Rotational invariants of multipoles and the mean-square potential and field

Conventions. A real charge density ρ lies inside a sphere of radius a about a fixed origin O. Rotations are about O, and k = 1/(4πε₀). The functions C_lm = √(4π/(2l+1)) Y_lm are spherical harmonics in Racah's normalisation, and the spherical moments are

Q_lm = ∫ ρ(r) r^l C_lm(r̂) dV,  |Q_l|² = Σ_m |Q_lm|².

The Cartesian moments, for l ≥ 1, are

ξ^(l)_αβ…ν = ∫ ρ(r) T_αβ…ν(r) dV,  T_αβ…ν(r) = ((−1)^l/l!) r^(2l+1) ∂_α∂_β…∂_ν (1/r),

with l indices. For l = 2, 3, 4 they are written Θ, Ω, Φ. The sign [l] denotes contraction over all l indices, (2l−1)!! = 1·3·5…(2l−1), and ⟨…⟩ is the average over the directions of a sphere of radius R > a centred on O.

Problem 1. The invariant

Show that |Q_l|² does not change when the charge distribution is rotated.

Solution. The addition theorem for two directions at an angle γ reads

P_l(cos γ) = Σ_m C_lm(r̂₁) C*_lm(r̂₂).

Write |Q_lm|² as a double integral over r₁ and r₂ and sum over m:

|Q_l|² = ∫∫ ρ(r₁) ρ(r₂) r₁^l r₂^l P_l(cos γ₁₂) dV₁ dV₂.  (1)

The integrand contains two lengths and the angle between two vectors. A rotation of the whole distribution preserves all three, so |Q_l|² is invariant, although the separate Q_lm mix.

Problem 2. The same invariant from Cartesian moments

Show that |Q_l|² = (l!/(2l−1)!!) ξ^(l)[l]ξ^(l) for l ≥ 1.

Solution. Three properties of T are needed.

(i) Contraction with a vector. Let u be a unit vector at an angle γ to r, and let 0 < s < r. The Taylor series of 1/|r − su| in s is

1/|r − su| = Σ_l s^l ((−1)^l/l!) (u·∇)^l (1/r),

and the generating function of the Legendre polynomials gives

1/|r − su| = Σ_l s^l P_l(cos γ)/r^(l+1).

Equate the coefficients of s^l and multiply by r^(2l+1):

T_αβ…ν(r) u_α u_β…u_ν = r^l P_l(cos γ).  (2)

(ii) Vanishing traces. T is symmetric in its indices. Setting two of them equal and summing produces ∇²(1/r), which is zero for r ≠ 0. Hence every trace of T vanishes.

(iii) Leading term. The first derivative is ∂_α(1/r) = −r_α/r³. Suppose that the l-th derivative is

(−1)^l (2l−1)!! r_α…r_ν / r^(2l+1) + terms containing a Kronecker δ.

In the next derivative, the power of r supplies the factor −(2l+1) r_μ/r². Differentiating one of the components r_α supplies a δ, and terms that had a δ keep it. The form therefore holds for l+1, and by induction for every l ≥ 1. Thus

T_αβ…ν(r) = ((2l−1)!!/l!) r_α r_β…r_ν + terms containing δ.

Now contract T(r₁) with T(r₂). Each δ in T(r₂) takes a trace of T(r₁), which is zero by (ii). The leading term remains, and (2) with u = r̂₂ gives

T(r₁)[l]T(r₂) = ((2l−1)!!/l!) r₁^l r₂^l P_l(cos γ₁₂).

Multiply by ρ(r₁)ρ(r₂), integrate, and compare with (1):

ξ^(l)[l]ξ^(l) = ((2l−1)!!/l!) |Q_l|²,

which is the stated relation.

Problem 3. Linear, tetrahedral and octahedral distributions

Evaluate |Q_l|² for (a) a distribution with axial symmetry about z, (b) the octopole of a distribution of symmetry T_d with Ω = Ω_xyz, and (c) the hexadecapole of a distribution of symmetry O_h with Φ = Φ_zzzz. In (b) and (c) the coordinate axes lie along the S₄ and C₄ axes respectively.

Solution. (a) C_lm varies with the azimuth as exp(imφ), so its integral with an axially symmetric density vanishes unless m = 0. Since C_l0 = P_l(cos θ), equation (2) with u along z gives Q_l0 = ξ^(l)_zz…z. Calling this moment Q_l, we have |Q_l|² = Q_l². For l = 2 it is Θ², with Θ = Θ_zz.

(b) Half-turns about x, y and z belong to the group. A half-turn about z multiplies a component by −1 for each index x or y, and the other two half-turns act correspondingly. A component can differ from zero only if the numbers of its indices x, y and z are all even or all odd. With three indices this leaves xyz and its permutations, 6 components equal to Ω. Hence Ω[3]Ω = 6Ω², and with 3!/5!! = 2/5,

|Q_3|² = 12Ω²/5.

(c) With four indices the same rule leaves components of the types xxxx and xxyy. The threefold rotations that permute the axes cyclically make all members of each type equal. The vanishing trace Φ_xxxx + Φ_xxyy + Φ_xxzz = 0 then gives Φ_xxyy = −Φ/2. There are 3 components of the first type. The second type has 3 pairs of axes with 6 orderings each, hence 18 components. Therefore

Φ[4]Φ = 3Φ² + 18·Φ²/4 = 15Φ²/2,

and with 4!/7!! = 8/35,

|Q_4|² = 12Φ²/7.

Problem 4. Mean-square potential

Find ⟨φ²⟩ on the sphere of radius R > a.

Solution. For a source point s with s < r, the generating function and the addition theorem give

1/|r − s| = Σ_l Σ_m s^l C_lm(ŝ) C*_lm(r̂)/r^(l+1).

Multiplication by kρ(s) and integration over the source yield

φ(r) = k Σ_l Σ_m Q_lm C*_lm(r̂)/r^(l+1),  r > a.

The orthonormality of the Y_lm becomes, for the average over directions,

⟨C*_lm C_l'm'⟩ = δ_ll' δ_mm'/(2l+1).

As φ is real, φ² = φφ*. Every product with l ≠ l' or m ≠ m' averages to zero, and

⟨φ²⟩ = k² Σ_l |Q_l|² / ((2l+1) R^(2l+2)).  (3)

The sum starts at l = 0, where |Q_0|² is the square of the total charge.

Problem 5. Mean-square field

Find ⟨E²⟩ on the same sphere, with E = −∇φ.

Solution. Outside the charge ∇²φ = 0, so that

∇²(φ²) = 2|∇φ|² + 2φ∇²φ = 2E².

The angular part of the Laplacian integrates to zero over a closed sphere. The average of this identity is therefore

⟨E²⟩ = (1/2) (1/R²) d/dR ( R² d⟨φ²⟩/dR ).

For a power R^(−n) the radial operator gives n(n−1) R^(−n−2). With n = 2l+2, half of this is (l+1)(2l+1) R^(−2l−4). The factor 2l+1 cancels the denominator in (3):

⟨E²⟩ = k² Σ_l (l+1) |Q_l|² / R^(2l+4).  (4)

Because (3) has no cross terms between different multipoles, (4) has none either. At a fixed R each multipole enters through its invariant, so both averages are independent of the orientation of the distribution.

Problem 6. The field of N₂ at contact

The process gas N₂ is represented by a model: a charge q at each nucleus, z = ±d, and −2q at the midpoint O. The assumed parameters are |q| = 0.5 e and d = 0.055 nm. A point probe touches the molecule at an assumed distance R = 0.35 nm from O.
(a) Find the root-mean-square field of the quadrupole at contact.
(b) Find its range over the sphere.
(c) Sum all multipoles of the model.
(d) The probe has an assumed isotropic polarisability volume α' = 0.0015 nm³. Find the quadrupole's contribution to its mean induction energy for uniformly distributed orientations and fixed charges q.

Solution. (a) The total charge is zero. By Problem 3(a) the moments for l ≥ 1 are Q_l = q d^l [1 + (−1)^l], which vanish for odd l and equal 2q d^l for even l. The lowest moment is Θ = 2qd², of magnitude 1.08 e a₀², where a₀ is the Bohr radius. The term l = 2 of (4) is

⟨E²⟩₂ = 3k²Θ²/R⁸,  E_rms = √3 k|Θ|/R⁴.

For the model this is E_rms = 0.503 V/nm. The sign of q does not enter.

(b) The quadrupole potential is φ = kΘP₂(c)/r³ with c = cos θ. Its radial field is 3kΘP₂(c)/R⁴, and its tangential field has the magnitude 3k|Θ| |c|√(1−c²)/R⁴. The sum of their squares is

E² = (9/4)(5c⁴ − 2c² + 1) k²Θ²/R⁸.

With ⟨c²⟩ = 1/3 and ⟨c⁴⟩ = 1/5 the average is (9/4)(4/3) = 3 in units of k²Θ²/R⁸, in agreement with (a). As a function of c² the bracket is a parabola with its minimum 4/5 at c² = 1/5. Its largest value on the interval from 0 to 1 is 4, at c² = 1. The field thus ranges from √(3/5) E_rms = 0.389 V/nm to √3 E_rms = 0.871 V/nm, the latter on the molecular axis.

c = cos θ runs from −1 to 1 in the plot of the quadrupole's field strength E, with |q| = 0.5 e, d = 0.055 nm and R = 0.35 nm held fixed. The field has equal minima at c = ±1/√5 and a low local maximum between them at the equator, c = 0. It exceeds E_rms only in the regions around the two ends of the molecular axis, where it rises steeply.

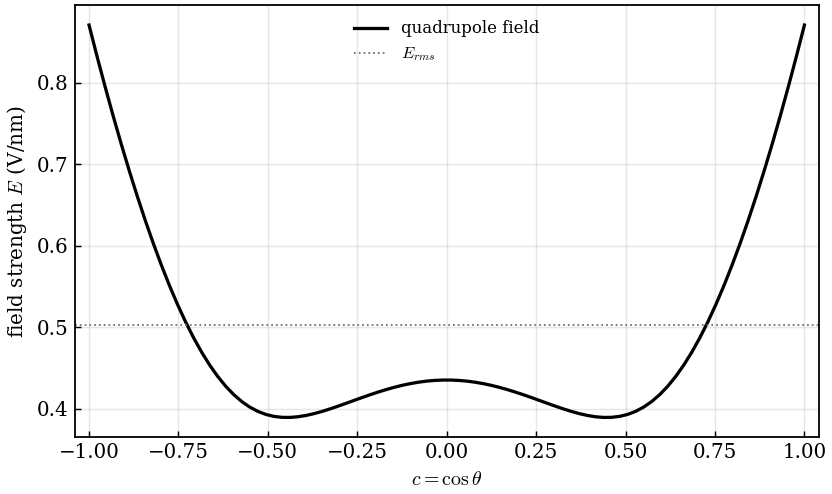

(c) Put t = d²/R² and l = 2j in (4):

⟨E²⟩ = (4k²q²/R⁴) Σ_(j≥1) (2j+1) t^(2j).

The sum is the derivative of Σ_(j≥1) t^(2j+1) = t³/(1−t²), so that

⟨E²⟩ = (4k²q²/R⁴) t²(3 − t²)/(1 − t²)² = (3k²Θ²/R⁸) (1 − t²/3)/(1 − t²)².

This holds for d < R. The root-mean-square field of the complete model is 0.5030 V/nm, which exceeds the quadrupole value by 0.051 percent.

(d) At a fixed probe position, the average over uniformly distributed molecular orientations equals the average over the sphere. A point probe of polarisability α = 4πε₀α' = α'/k has the induction energy −αE²/2. The quadrupole therefore contributes

⟨U⟩₂ = −(α'/(2k)) · 3k²Θ²/R⁸ = −(3/2) k α'Θ²/R⁸ = −0.132 meV.

Since (4) has no cross terms, the higher multipoles add their own negative contributions to this energy and leave the quadrupole term unchanged.